# Why does no mixing parameter hold a half-filled DFT+U level at n = 1/2?

I am setting up a model of reduced CeO₂ as a memory oxide, with the Dudarev functional and $U$ = 5 eV on the Ce 4f shell. To understand the self-consistency loop I stripped it down to one 4f spin-orbital at the Fermi level. By symmetry $n=1/2$ is self-consistent, but when I start slightly above or below it, linear mixing carries the occupation towards 1 or 0. A smaller mixing parameter delays the escape without preventing it.

How does $U$ enter the Jacobian of the occupation map, and at what $U$ does the half-filled solution lose its stability? Can a mixing parameter or a preconditioner restore it? I would like a derivation from stated assumptions.

---

## Answer

The Hubbard term feeds the occupation back on itself with a positive sign. If $\chi_0<0$ is the local response of the occupation to the level position, the map from input to output occupation has slope $U|\chi_0|$. Mixing is governed by the Jacobian of the residual $n_{\rm in}-n_{\rm out}$, whose eigenvalue is

$$\varepsilon=1-U|\chi_0| .$$

At half filling this passes through zero at $U=4k_BT$ for an isolated level, and at $U=\pi\Gamma$ for a Lorentzian level of half-width $\Gamma$ at zero temperature. Beyond that point $n=1/2$ is a maximum of the free energy between two minima, and every positive mixing parameter drives the iteration away from it. The derivation follows.

### 1. Premises

1. A reservoir holds the Fermi level fixed, and energies are measured from it. States are filled with the Fermi function $f(E)=1/(1+e^{E/\theta})$, where $\theta=k_BT$.
2. For one spin channel, with Hermitian occupation matrix $\mathbf n$ in an orthonormal set of local orbitals, the Hubbard energy is $E_U=\tfrac U2\,\mathrm{Tr}(\mathbf n-\mathbf n^2)$. Here $U>0$ is the single effective parameter of the Dudarev form.
3. In Sections 3 to 7 there is one spin-orbital, with occupation $n$. Without the Hubbard potential its level lies at $\Delta$. The Hubbard potential is updated in each cycle and the rest of the Hamiltonian is frozen. Section 8 adds more orbitals and a charging term.
4. The spectral function of the orbital is a normalised Lorentzian centred on the level, $\rho(s)=(\Gamma/\pi)/(s^2+\Gamma^2)$, where $s$ is the energy measured from the level. The half-width at half maximum $\Gamma$ does not depend on the level position. The limit $\Gamma\to0$ is the isolated level, and at least one of $\Gamma$ and $\theta$ is nonzero.

"At the Fermi level" will mean $\Delta=0$.

### 2. The kernel is $-U$

Vary the Hubbard energy and use the cyclic property of the trace:

$$\delta E_U=\frac U2\,\mathrm{Tr}(\delta\mathbf n-2\,\mathbf n\,\delta\mathbf n)=\mathrm{Tr}\left[U\left(\tfrac12\mathbf 1-\mathbf n\right)\delta\mathbf n\right].$$

The potential is the coefficient of $\delta\mathbf n$, and the kernel is the derivative of the potential:

$$\mathbf V_U=U\left(\tfrac12\mathbf 1-\mathbf n\right),\qquad \delta\mathbf V_U=-U\,\delta\mathbf n .\tag{1}$$

Adding occupation to an orbital therefore lowers its level. For one orbital the level position is

$$x=\Delta+U\left(\tfrac12-n\right).\tag{2}$$

### 3. Occupation and local response

A level at $x$ has the occupation

$$N(x)=\int_{-\infty}^{\infty}\rho(s)\,f(x+s)\,ds .\tag{3}$$

The local response is $\chi_0=dN/dx$. To keep signs visible, define $\chi(x)=-dN/dx$. Differentiating under the integral, shifting the variable and using that $\rho$ is even gives

$$\chi(x)=\int_{-\infty}^{\infty}\rho(x-s)\,w(s)\,ds,\qquad w(s)=-f'(s)=\frac1{4\theta\cosh^2(s/2\theta)} .\tag{4}$$

Three properties are needed below.

**(a)** Since $f(-E)=1-f(E)$ and $\rho$ is even, $N(-x)=1-N(x)$. In particular $N(0)=1/2$, and $\chi$ is even.

**(b)** Both factors in (4) are positive, so $\chi=|\chi_0|>0$. The occupation falls strictly from 1 to 0 as $x$ runs from $-\infty$ to $\infty$.

**(c)** $\chi$ decreases strictly for $x>0$. To see this, move the derivative onto $w$ and use that $w'$ is odd:

$$\chi'(x)=\int_0^\infty w'(s)\,\big[\rho(x-s)-\rho(x+s)\big]\,ds .$$

For $x,s>0$ we have $w'(s)<0$, and the bracket is positive because $|x-s|<x+s$. Hence $\chi'(x)<0$.

The response is thus largest when the level sits at the Fermi level. Its inverse there defines an energy,

$$U_c=\frac1{\chi(0)} .\tag{5}$$

**Isolated level.** For $\Gamma\to0$ the Lorentzian becomes a delta function, so

$$N=f(x),\qquad \chi=w(x),\qquad U_c=4\theta .\tag{6}$$

**Lorentzian level at zero temperature.** The Fermi function becomes a step, and (3) is the integral of $\rho$ up to $s=-x$:

$$N=\frac12-\frac1\pi\arctan\frac x\Gamma,\qquad \chi=\frac{\Gamma/\pi}{x^2+\Gamma^2},\qquad U_c=\pi\Gamma .\tag{7}$$

Properties (a) to (c) can be read off directly in both limits.

**Both widths together.** The Fourier transforms of $\rho$ and $w$ are $e^{-\Gamma|t|}$ and $\pi\theta t/\sinh(\pi\theta t)$. Parseval's theorem applied to (4) at $x=0$ gives

$$\chi(0)=\int_0^\infty\frac{\theta t\,e^{-\Gamma t}}{\sinh(\pi\theta t)}\,dt=2\theta\sum_{j=0}^\infty\frac1{[\Gamma+(2j+1)\pi\theta]^2} .$$

The second step uses $1/\sinh y=2\sum_j e^{-(2j+1)y}$ and integrates the positive terms one by one. With the trigamma function $\psi'(z)=\sum_j(z+j)^{-2}$, the result is

$$U_c=\frac{2\pi^2\theta}{\psi'\!\left(\dfrac12+\dfrac{\Gamma}{2\pi\theta}\right)} .\tag{8}$$

Since $\psi'(1/2)=\pi^2/2$, and $z\,\psi'(z)\to1$ for large $z$, this reduces to (6) and (7) in the two limits.

### 4. The Jacobian and the softening

One cycle builds the level (2) from the input occupation and fills it according to (3):

$$n_{\rm out}=F(n_{\rm in}),\qquad F(n)=N\!\left(\Delta+U\left(\tfrac12-n\right)\right).$$

By the chain rule the slope of this map is the response times the kernel:

$$F'(n)=\chi_0\cdot(-U)=U\chi(x)>0 .$$

Self-consistency means that the residual $R(n)=n-F(n)$ vanishes. The Jacobian of the residual is the on-site dielectric eigenvalue,

$$\boxed{\;\varepsilon=R'(n)=1-U|\chi_0|\;}\tag{9}$$

Linear mixing with parameter $\alpha$ is the iteration

$$n_{k+1}=(1-\alpha)\,n_k+\alpha F(n_k)=n_k-\alpha R(n_k).\tag{10}$$

Write $n_k$ as a fixed point plus a small error $\delta_k$. To first order in the error,

$$\delta_{k+1}=\lambda\,\delta_k,\qquad \lambda=1-\alpha\varepsilon ,\tag{11}$$

with $\varepsilon$ evaluated at the fixed point. The error contracts when $|\lambda|<1$, that is, when $0<\alpha\varepsilon<2$. A large positive $\varepsilon$ can be handled by taking $\alpha<2/\varepsilon$, but no positive $\alpha$ meets the condition when $\varepsilon$ is negative.

Now set $\Delta=0$. By (a), $n=1/2$ is a fixed point for every $U$. Its level lies at $x=0$, so

$$\varepsilon_{1/2}=1-\frac U{U_c} .\tag{12}$$

For $U<U_c$ and $0<\alpha\le1$ the iteration converges to it, and the number of steps that reduces a small error by a factor $e$ is $-1/\ln(1-\alpha\varepsilon_{1/2})$. As $U$ approaches $U_c$ from below, this number diverges as $U_c/[\alpha(U_c-U)]$. This is the softening: the restoring part of the residual goes to zero.

### 5. The fixed point splits at $U_c$

Keep $\Delta=0$ and put $m=n-1/2$, so that $x=-Um$. Because $\chi$ is even, the map becomes

$$m_{\rm out}=g(m)=N(-Um)-\tfrac12=\int_0^{Um}\chi(y)\,dy .$$

The function $g$ is odd, so nonzero fixed points come in pairs $\pm m$. For $m>0$ they solve $g(m)/m=1$, where

$$\frac{g(m)}m=U\cdot\frac1{Um}\int_0^{Um}\chi(y)\,dy\tag{13}$$

is $U$ times the mean of $\chi$ over the interval from 0 to $Um$. By (c) this mean decreases strictly with $m$. The ratio (13) starts from $U\chi(0)=U/U_c$ at $m\to0$. At $m=1/2$ it is below 1, because $N<1$ implies $g<1/2$. There are therefore two cases:

- For $U\le U_c$ the ratio is below 1 for all $m>0$, and $n=1/2$ is the unique fixed point.
- For $U>U_c$ the ratio crosses 1 once, at some $m_*$ between 0 and $1/2$. There are three fixed points, $n=1/2$ and $n_\pm=1/2\pm m_*$.

The stability of the new pair follows from the same argument. A decreasing function is smaller at the end of an interval than its mean over the interval, so $U\chi(Um_*)<g(m_*)/m_*=1$. By (9),

$$0<\varepsilon_*=1-U\chi(Um_*)<1 .\tag{14}$$

Both $n_+$ and $n_-$ thus attract the iteration for $0<\alpha<2/\varepsilon_*$, a range that includes all of $0<\alpha\le1$.

For the two limiting line shapes the fixed-point equation reads

$$m=\frac12\tanh\frac{Um}{2\theta}\quad(\Gamma=0),\qquad m=\frac1\pi\arctan\frac{Um}\Gamma\quad(\theta=0).\tag{15}$$

Invert each equation and divide by $U_c\,m$:

$$\frac U{U_c}=\frac{\operatorname{artanh}2m}{2m}=1+\frac43m^2+O(m^4),\qquad \frac U{U_c}=\frac{\tan\pi m}{\pi m}=1+\frac{\pi^2}3m^2+O(m^4).$$

To leading order in $U/U_c-1$ the solutions are

$$m_*=\frac{\sqrt3}2\sqrt{\frac U{U_c}-1}\quad(\Gamma=0),\qquad m_*=\frac{\sqrt3}\pi\sqrt{\frac U{U_c}-1}\quad(\theta=0).$$

The two branches grow continuously out of $n=1/2$ with a square-root law, which is a supercritical pitchfork bifurcation.

Solving (15) for the Lorentzian level gives the fixed points plotted against $U$ on a logarithmic axis, for $\Delta=0$, zero temperature and an assumed half-width $\Gamma$ = 0.2 eV. Up to $U_c=\pi\Gamma$ = 0.628 eV the only solution is $n=1/2$; beyond it this solution persists but is unstable, and the stable branches $n_\pm$ split off. At the value $U$ = 5 eV used for Ce 4f they have reached 0.973 and 0.027, a nearly full and a nearly empty level.

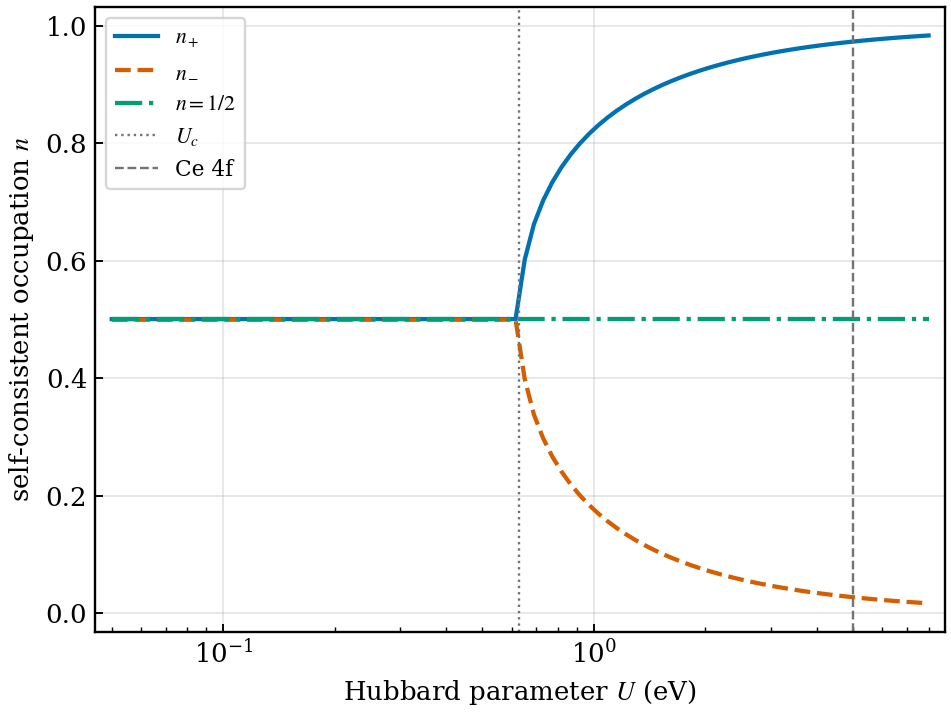

### 6. No positive mixing parameter stabilises $n=1/2$

For $U>U_c$, equations (11) and (12) give

$$\lambda_{1/2}=1+\alpha\left(\frac U{U_c}-1\right)>1\qquad\text{for every }\alpha>0 .\tag{16}$$

Reducing $\alpha$ brings the multiplier closer to 1 from above, which is the delayed escape described in the question.

The conclusion survives both the nonlinearity and a mixing parameter $\alpha_k>0$ that changes from step to step. In terms of $m$, the iteration (10) is

$$m_{k+1}=m_k\left[1+\alpha_k\left(\frac{g(m_k)}{m_k}-1\right)\right].$$

For $0<|m_k|<m_*$ the ratio $g(m_k)/m_k$ exceeds 1, so $|m_{k+1}|>|m_k|$. A sequence of nonzero $m_k$ that tended to zero would eventually stay in this interval and would then grow in magnitude, a contradiction. The iteration cannot converge to $n=1/2$ unless it starts or lands on that very point.

For constant $0<\alpha\le1$ we can also say where it goes. The mixed map has slope $1-\alpha+\alpha U\chi>0$, so it preserves order, and an iterate cannot cross a fixed point. By (13), each step raises $m$ when $0<m<m_*$ and lowers it when $m>m_*$. A sequence that starts at $m_0>0$ is therefore monotonic and bounded, and by continuity its limit is a fixed point, namely $m_*$. By symmetry a start at $m_0<0$ leads to $-m_*$. The sign of $n_0-1/2$ selects the converged state.

### 7. Free energy and the window of bistability

Let $\omega(x)$ be the grand potential of the non-interacting system with its level at $x$, measured from its value at $x=0$. The Hellmann–Feynman theorem gives $d\omega/dx=N(x)$. By (b), $N$ has an inverse $X(n)$, the level position that produces occupation $n$, and $X'=-1/\chi$.

The Legendre transform $A(n)=\omega(X)-nX$ is the non-interacting free energy at prescribed occupation, and $A'(n)=-X(n)$. Adding the bare level energy and the Hubbard energy gives

$$\Omega(n)=A(n)+\Delta\,n+\frac U2\,n(1-n).$$

Its derivatives are

$$\Omega'=-X(n)+\Delta+U\left(\tfrac12-n\right),\qquad \Omega''=\frac1\chi-U .\tag{17}$$

The condition $\Omega'=0$ says that the level which produces $n$ equals the level (2) which $n$ produces, so the stationary points are the fixed points. At such a point $\Omega''=\varepsilon/\chi$ has the sign of $\varepsilon$. For $\Delta=0$ and $U>U_c$, the states $n_\pm$ are minima and $n=1/2$ is a maximum.

Newton's method, $n_{k+1}=n_k-R/R'$, converges locally to any simple root of $R$, including this maximum. It is the iteration (10) with $\alpha=1/\varepsilon$, which is negative there. A vanishing residual therefore does not establish that a minimum has been found.

For the Lorentzian level at zero temperature, (7) gives $X=-\Gamma\tan\pi m$. Integrating (17) from $m=0$ yields

$$\Omega-\Omega_{m=0}=\Delta\,m-\frac U2m^2-\frac\Gamma\pi\ln\cos\pi m .$$

At $\Delta=0$ the barrier between the two minima is

$$B=\frac U2m_*^2+\frac\Gamma\pi\ln\cos\pi m_* .\tag{18}$$

Bistability extends to a range of $\Delta$. For either line shape, or both widths together, the fixed-point condition is

$$\Delta=D(m)\equiv X+Um,\qquad D'(m)=U-\frac1\chi=-\frac\varepsilon\chi .$$

The odd function $D$ runs from $+\infty$ at $m=-1/2$ to $-\infty$ at $m=1/2$. For $U>U_c$, property (c) implies that it rises on one central interval $|m|<m_s$, whose ends satisfy $U\chi=1$, and falls outside it. Hence there are three fixed points for $|\Delta|<\Delta_s=D(m_s)$. The outer two have $\varepsilon>0$ and the middle one has $\varepsilon<0$.

For the Lorentzian level at zero temperature, $U\chi=1$ becomes $\cos^2\pi m_s=\pi\Gamma/U$, so that

$$\Delta_s=\frac U\pi\arctan r-\Gamma r,\qquad r=\tan\pi m_s=\sqrt{\frac U{\pi\Gamma}-1} .\tag{19}$$

### 8. The full matrix, and preconditioners

Take $d\ge2$ degenerate orbitals at the Fermi level, all with the same $\Gamma$, so that the broadening is proportional to the unit matrix. Add a charging term of strength $K\ge0$ that responds to the total occupation of the shell. The level matrix is then

$$\mathbf h=U\left(\tfrac12\mathbf 1-\mathbf n\right)+K\left(\mathrm{Tr}\,\mathbf n-\tfrac d2\right)\mathbf 1 .$$

Each eigenvector of $\mathbf h$ is filled according to (3), so the output is the matrix function $N(\mathbf h)$. The matrix $\mathbf n=\tfrac12\mathbf 1$ gives $\mathbf h=0$ and is a fixed point. To first order around it, $\delta\mathbf n_{\rm out}=-\chi(0)\,\delta\mathbf h$, and the Jacobian of the residual acts as

$$\hat\varepsilon\,\delta\mathbf n=\left(1-\frac U{U_c}\right)\delta\mathbf n+\frac K{U_c}\,(\mathrm{Tr}\,\delta\mathbf n)\,\mathbf 1 .$$

The charge mode $\delta\mathbf n\propto\mathbf 1$ has the eigenvalue $\varepsilon_c=1+(dK-U)/U_c$. The $d^2-1$ traceless Hermitian modes, which move occupation between orbitals, keep the eigenvalue $\varepsilon_{1/2}$ of (12). The charging term stiffens the charge mode and leaves the threshold of the traceless modes at $U_c$.

Below threshold, a single $\alpha$ must serve both kinds of mode. The larger of the two values of $|\lambda|$ is smallest when the multipliers are equal and opposite. This gives $\alpha=2/(\varepsilon_c+\varepsilon_{1/2})$ and the contraction factor

$$\frac{\varepsilon_c-\varepsilon_{1/2}}{\varepsilon_c+\varepsilon_{1/2}},$$

which tends to 1 as $U\to U_c$ for any $K>0$.

Above threshold, let a preconditioner $P$ multiply the residual, and let it be symmetric and positive definite in the inner product $\mathrm{Tr}(\mathbf a\mathbf b)$ on Hermitian matrices. The error is then propagated by $1-\alpha P\hat\varepsilon$. The operator $\hat\varepsilon$ is symmetric, since the traceless matrices are orthogonal to $\mathbf 1$. The product $P\hat\varepsilon$ is similar to $P^{1/2}\hat\varepsilon P^{1/2}$, which by Sylvester's law of inertia has as many negative eigenvalues as $\hat\varepsilon$. At least $d^2-1$ multipliers thus exceed 1 for every $\alpha>0$, and no such preconditioner stabilises the symmetric point.

### 9. Numbers for a model Ce 4f level

Model the 4f spin-orbital in reduced CeO₂ by premises 1 to 4, with $U$ = 5 eV, $\Delta=0$, zero temperature and an assumed half-width $\Gamma$ = 0.2 eV. The results below belong to this model.

Equation (7) gives $|\chi_0|$ = 1.59 eV⁻¹ at half filling and a threshold $U_c$ = 0.628 eV, which lies below $U$. Solving (15) gives $m_*$ = 0.473. The three fixed points, with multipliers for a mixing parameter $\alpha$ = 0.5, are:

| Fixed point | $n$ | Level $x$ (eV) | $\varepsilon$ | $\lambda$ |
|---|---|---|---|---|
| Nearly empty | 0.027 | 2.37 | 0.944 | 0.528 |
| Symmetric | 1/2 | 0 | −6.96 | 4.48 |
| Nearly full | 0.973 | −2.37 | 0.944 | 0.528 |

Lowering $\alpha$ to 0.05 leaves the multiplier of the symmetric point at 1.35, still above 1. With $\alpha$ = 0.5 and a start at $n_0$ = 0.501, the iteration (10) runs as follows:

| Step $k$ | 1 | 2 | 3 | 4 | 6 | 8 |
|---|---|---|---|---|---|---|
| $n_k$ | 0.5045 | 0.5200 | 0.5837 | 0.7209 | 0.8969 | 0.9516 |

The occupation leaves $1/2$ and rises monotonically towards $n_+$, as Section 6 requires. By (18) the two minima are separated by a barrier of 0.402 eV. By (19) two stable solutions persist as long as the bare level lies within 1.40 eV of the Fermi level.

Adding an assumed Fermi–Dirac width $\theta$ = 0.1 eV raises the threshold, by (8), to 0.889 eV, which is still below $U$. To remove the bistability with one width alone, the model needs $\Gamma\ge U/\pi$ = 1.59 eV at zero temperature, or $k_BT\ge U/4$ = 1.25 eV for an isolated level, corresponding to an electronic temperature of 1.45 × 10⁴ K.